SURFACE ENERGY AND BIRTH TIME FROM DOUBLE-PULSE SURVIVAL THRESHOLDS

A short seeding pulse at high overpotential creates metal nuclei on a conducting oxide. A longer step at low overpotential then grows them, provided they are large enough when the potential is switched. The shortest seeding pulse that leaves survivors therefore carries information about the surface energy of the nuclei and about the moment of their birth. This page infers both from five thresholds.

The system is a model of silver deposition from Ag⁺ on indium tin oxide, with charge number z = 1. Its parameters and results belong to the model.

1. THE PROBLEM

Conventions. Overpotential is counted positive for deposition: η = E_eq − E, where E_eq is the equilibrium potential of the bulk metal in the solution of bulk concentration c. The seeding step is at η₁, the growth step at η₂ < η₁. The pulse time t_p runs from the start of the seeding step to the switch. All quoted uncertainties are standard uncertainties.

The following readings were made for this exercise and rounded as data are. The seeding overpotential is 300 mV, the temperature 298 K, and each growth step lasts 1.0 s. For each η₂ the threshold t_p is the shortest pulse after which nuclei remain at the end of the growth step.

η₂ / mV | threshold t_p / ms
10 | 24.1
12 | 17.6
15 | 13.1
20 | 9.1
30 | 6.1

Each threshold has an independent uncertainty s = 0.3 ms. The scale of η₂ has a common offset, unknown in sign, with uncertainty 0.2 mV.

A separate reading fixes the supply of ions. An inlaid microdisc of radius a = 5.0 ± 0.1 µm in the same solution, with c = 1.0 mol/m³, gives a steady diffusion-limited current I_L = 2.89 ± 0.05 nA. The molar volume of the deposit is an assumed parameter, Vm = 10 cm³/mol, and is treated as free of error.

Find the surface energy γ and the birth time t_b of the nuclei, with their uncertainties. Then predict the threshold at η₂ = 8 mV.

2. PREMISES

• Each nucleus is a hemisphere with contact angle π/2 and isotropic surface energy γ.
• All counted nuclei are born at the same time t_b after the start of the pulse, with negligible radius. No nuclei are born during the growth step.
• The nuclei are so far apart that their diffusion zones do not overlap. Supporting electrolyte removes migration, and there is no convection.
• During seeding the ion concentration at the metal surface is zero.
• During the growth step the surface is in local equilibrium with an ideal solution.
• The diffusion profile around a nucleus is quasi-steady at each instant, including the instant after the switch.

3. FROM PULSE TIME TO RADIUS

Around a hemisphere of radius r on an inert plane, the steady profile with zero surface concentration is c(ρ) = c(1 − r/ρ), where ρ is the distance from the centre. Its gradient at ρ = r gives the flux density Dc/r. Each mole that arrives adds the volume Vm, so

dr/dt = Vm D c / r.

Integration from negligible radius at t_b gives

r² = 2 Vm D c (t_p − t_b).

This also gives a consistency check on the quasi-steady premise. The ratio of the diffusion time r²/D to the growth time t_p − t_b is 2Vm c, which here equals 2.0 × 10⁻⁵.

4. THE RADIUS NEEDED TO SURVIVE

For contact angle π/2, Young's equation makes the metal–oxide and oxide–solution interfacial energies equal. The base of the hemisphere then contributes nothing to the excess energy, and the free energy of formation at η₂ is

ΔG(r) = 2πr²γ − (2πr³/3) zFη₂/Vm.

Setting dΔG/dr = 0 gives the critical radius

r₂ = 2γVm/(zFη₂).

Whether a nucleus survives is decided by the sign of its growth rate. Curvature raises the chemical potential of the metal by 2γVm/r, so local equilibrium sets the surface concentration to

c_s = c exp[−(zFη₂/RT)(1 − r₂/r)].

The growth rate is dr/dt = Vm D (c − c_s)/r. It is positive for r > r₂ and negative for r < r₂. A nucleus above r₂ keeps growing; one below it shrinks until it has gone.

Survival thus requires r > r₂ at the switch. Inserting the growth law gives 2Vm D c (t_p − t_b) > 4γ²Vm²/(zFη₂)², or

t_p − t_b > 2γ²Vm / [D c (zFη₂)²].

This is the minimum seeding time, counted from birth.

The growth step must also be long enough to remove nuclei just below r₂. With u = r/r₂ and f = zFη₂/RT, the time for a nucleus to shrink from u₀ < 1 to nothing is

t_d = [r₂²/(Vm D c)] ∫₀^u₀ u du / {exp[f(1/u − 1)] − 1}.

Both the prefactor and the integral fall as η₂ rises, so the slowest case in the table is the lowest η₂. The value of t_d is worked out in section 6, once the prefactor is known.

5. A STRAIGHT LINE WITH TWO UNKNOWNS

At threshold the inequality becomes an equality:

t_p = t_b + B x, with x = 1/η₂² and B = 2γ²Vm/[D c (zF)²].

The slope holds the surface energy and the intercept is the birth time. The slope contains D and c as a product, which the microdisc supplies. The diffusion-limited flux density on an inlaid disc at distance q from its centre is 2Dc/[π√(a² − q²)]. Its integral over the disc is 4Dca, so

I_L = 4zF D c a.

Eliminating Dc from the slope gives

γ = √[ B zF I_L / (8 a Vm) ].

The concentration has dropped out, so an error in c does not enter γ.

6. INFERENCE

Let x̄ and t̄ be the means of the five x and t_p values, and Sxx = Σ(xᵢ − x̄)². Since the thresholds have equal uncertainties, unweighted least squares applies:

B = Σ(xᵢ − x̄)tᵢ / Sxx,  t_b = t̄ − B x̄.

The result is B = 2.00 mV² s and t_b = 4.00 ms. The microdisc current corresponds to D = 1.50 × 10⁻⁹ m²/s. The surface energy follows as γ = 1.18 J/m².

The fitted thresholds and the critical radii are:

η₂ / mV | measured t_p / ms | fitted t_p / ms | r₂ / nm
10 | 24.1 | 24.00 | 24.5
12 | 17.6 | 17.89 | 20.4
15 | 13.1 | 12.89 | 16.3
20 | 9.1 | 9.00 | 12.2
30 | 6.1 | 6.22 | 8.2

The sum of squared residuals divided by s² is χ² = 1.8. Five readings and two fitted parameters leave three degrees of freedom, for which the expected value is 3. The scatter is compatible with the stated s.

Is the growth step long enough? The prefactor of t_d equals 2B/η₂². At η₂ = 10 mV a nucleus whose radius is 0.5 % below r₂ disappears in 380 ms, which is shorter than the growth step. Because r² is proportional to t_p − t_b, this radius deficit corresponds to a pulse shorter by 0.2 ms, which is less than s. The finite growth step therefore does not displace the thresholds by more than their uncertainty.

7. COULD ANOTHER GROWTH LAW DO AS WELL?

Suppose that the seeding step were controlled by the interface, with a constant growth rate dr/dt = k. Then r = k(t_p − t_b), and the threshold would follow

t_p = t_b + [2γVm/(zFk)] / η₂.

This is a straight line in 1/η₂ instead of 1/η₂². Fitted to the same readings it gives χ² = 46, again with three degrees of freedom. Its intercept is -3.8 ± 0.4 ms, which would place the birth of the nuclei before the pulse. The readings reject this law and are compatible with diffusion control.

The readings follow the curve for diffusion control, whereas the straight line for interface control passes below them at both ends and above them in between. Plotted are the thresholds t_p against 1/η₂ for seeding at 300 mV, with both fits extended to 1/η₂ = 0. There the diffusion curve ends after the start of the pulse and the interface line before it.

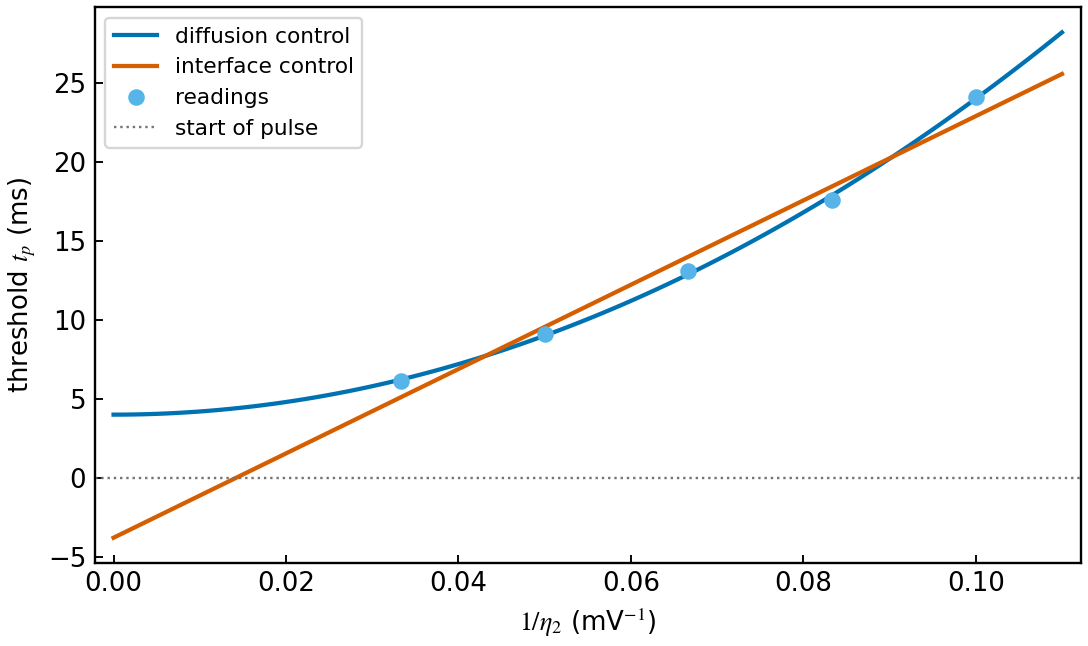

8. HOW THE ERRORS CARRY THROUGH

Scatter of the thresholds. The slope is a linear combination of the readings, B = Σwᵢtᵢ with wᵢ = (xᵢ − x̄)/Sxx. Independent errors add in squares, and Σwᵢ² = 1/Sxx, so

u(B) = s/√Sxx.

The fitted line at any x is Σ[1/5 + (x − x̄)wᵢ]tᵢ. Since Σwᵢ = 0, the cross term vanishes and its uncertainty is

u_line(x) = s √[1/5 + (x − x̄)²/Sxx].

Setting x = 0 gives the part of u(t_b) that comes from scatter. The numbers are u(B) = 0.042 mV² s and u_line(0) = 0.25 ms.

The share of reading i in the variance of B is (xᵢ − x̄)²/Sxx. It is 50 % for the reading at 10 mV, 30 % for that at 30 mV, and 0.6 % for that at 15 mV. 

Offset of the potential scale. Let the true overpotential be η₂ + δ when the scale reads η₂. To first order in δ, the true thresholds are

t_p = t_b + B/η₂² − 2Bδ/η₂³.

The fit uses the readings and absorbs the last term into its slope and intercept. With

K = Σwᵢ/ηᵢ³ and M = (1/5)Σ1/ηᵢ³,

the fitted slope is shifted by −2BKδ and the fitted intercept by −2Bδ(M − Kx̄). Here K = 109 V⁻¹. An offset of 0.2 mV changes B by 4.4 % and t_b by 0.11 ms.

Surface energy. Taking the logarithm of γ = √[B zF I_L/(8aVm)] and differentiating gives

δγ/γ = ½(δB/B + δI_L/I_L − δa/a).

The square root halves every relative error. For independent errors,

[u(γ)/γ]² = ¼{[u(B)/B]² + [u(I_L)/I_L]² + [u(a)/a]²} + [K u(δ)]².

The last term is the offset contribution, because half of 2Kδ is Kδ. The contributions to u(γ)/γ are:

threshold scatter: 1.1 %
microdisc current: 0.87 %
microdisc radius: 1.0 %
potential offset: 2.2 %

The offset contributes more than the other three combined in squares. More repeats at the same settings would leave it unchanged; a smaller uncertainty u(δ) of the common offset would reduce it.

The assumed molar volume enters as γ ∝ Vm^(−1/2). To first order, raising Vm by 1 % lowers γ by ½ %.

9. TWO TRAPS IN THE INTERCEPT

Leaving out the birth time. If t_b is set to zero, a single threshold seems to be enough: replace B by t_p η₂² in the formula for γ. The reading at 10 mV then gives 1.30 J/m², and that at 30 mV gives 1.96 J/m². The model explains the drift, because t_p η₂² = B + t_b η₂². The error grows with η₂, and both values exceed the one from the slope.

Giving the nuclei a finite starting radius. If they start at r₀ instead of negligible size, the growth law becomes r² = r₀² + 2Vm D c (t_p − t_b). The threshold line keeps its slope, and its intercept becomes t_b − r₀²/(2Vm D c). The inferred γ is therefore unaffected. For r₀ equal to the critical radius at η₁, the intercept is lowered by B/η₁² = 0.022 ms, which is less than the scatter uncertainty of t_b.

10. PREDICTION AT A LOWER GROWTH OVERPOTENTIAL

The threshold at a new η₂ follows from the fitted line without γ, Vm or the microdisc. At η₂ = 8 mV it is t_p = 35.3 ms.

Scatter contributes u_line = 0.47 ms. The offset acts twice: it has shifted the fitted line, and it will shift the true threshold at the new setting. To first order, the predicted minus the true threshold is

−2Bδ[M + K(x − x̄) − 1/η₂³].

The first two terms in the bracket partly cancel the third. What remains is 0.31 ms for the stated offset uncertainty, whereas the third term alone would give 1.6 ms. This cancellation requires the same offset in the old and new settings. Combined in squares, the uncertainty of the prediction is 0.6 ms.

11. ANSWER

Surface energy: γ = 1.18 ± 0.03 J/m², for the assumed molar volume.
Birth time: t_b = 4.0 ± 0.3 ms after the start of the seeding pulse.
Threshold at η₂ = 8 mV: t_p = 35.3 ± 0.6 ms.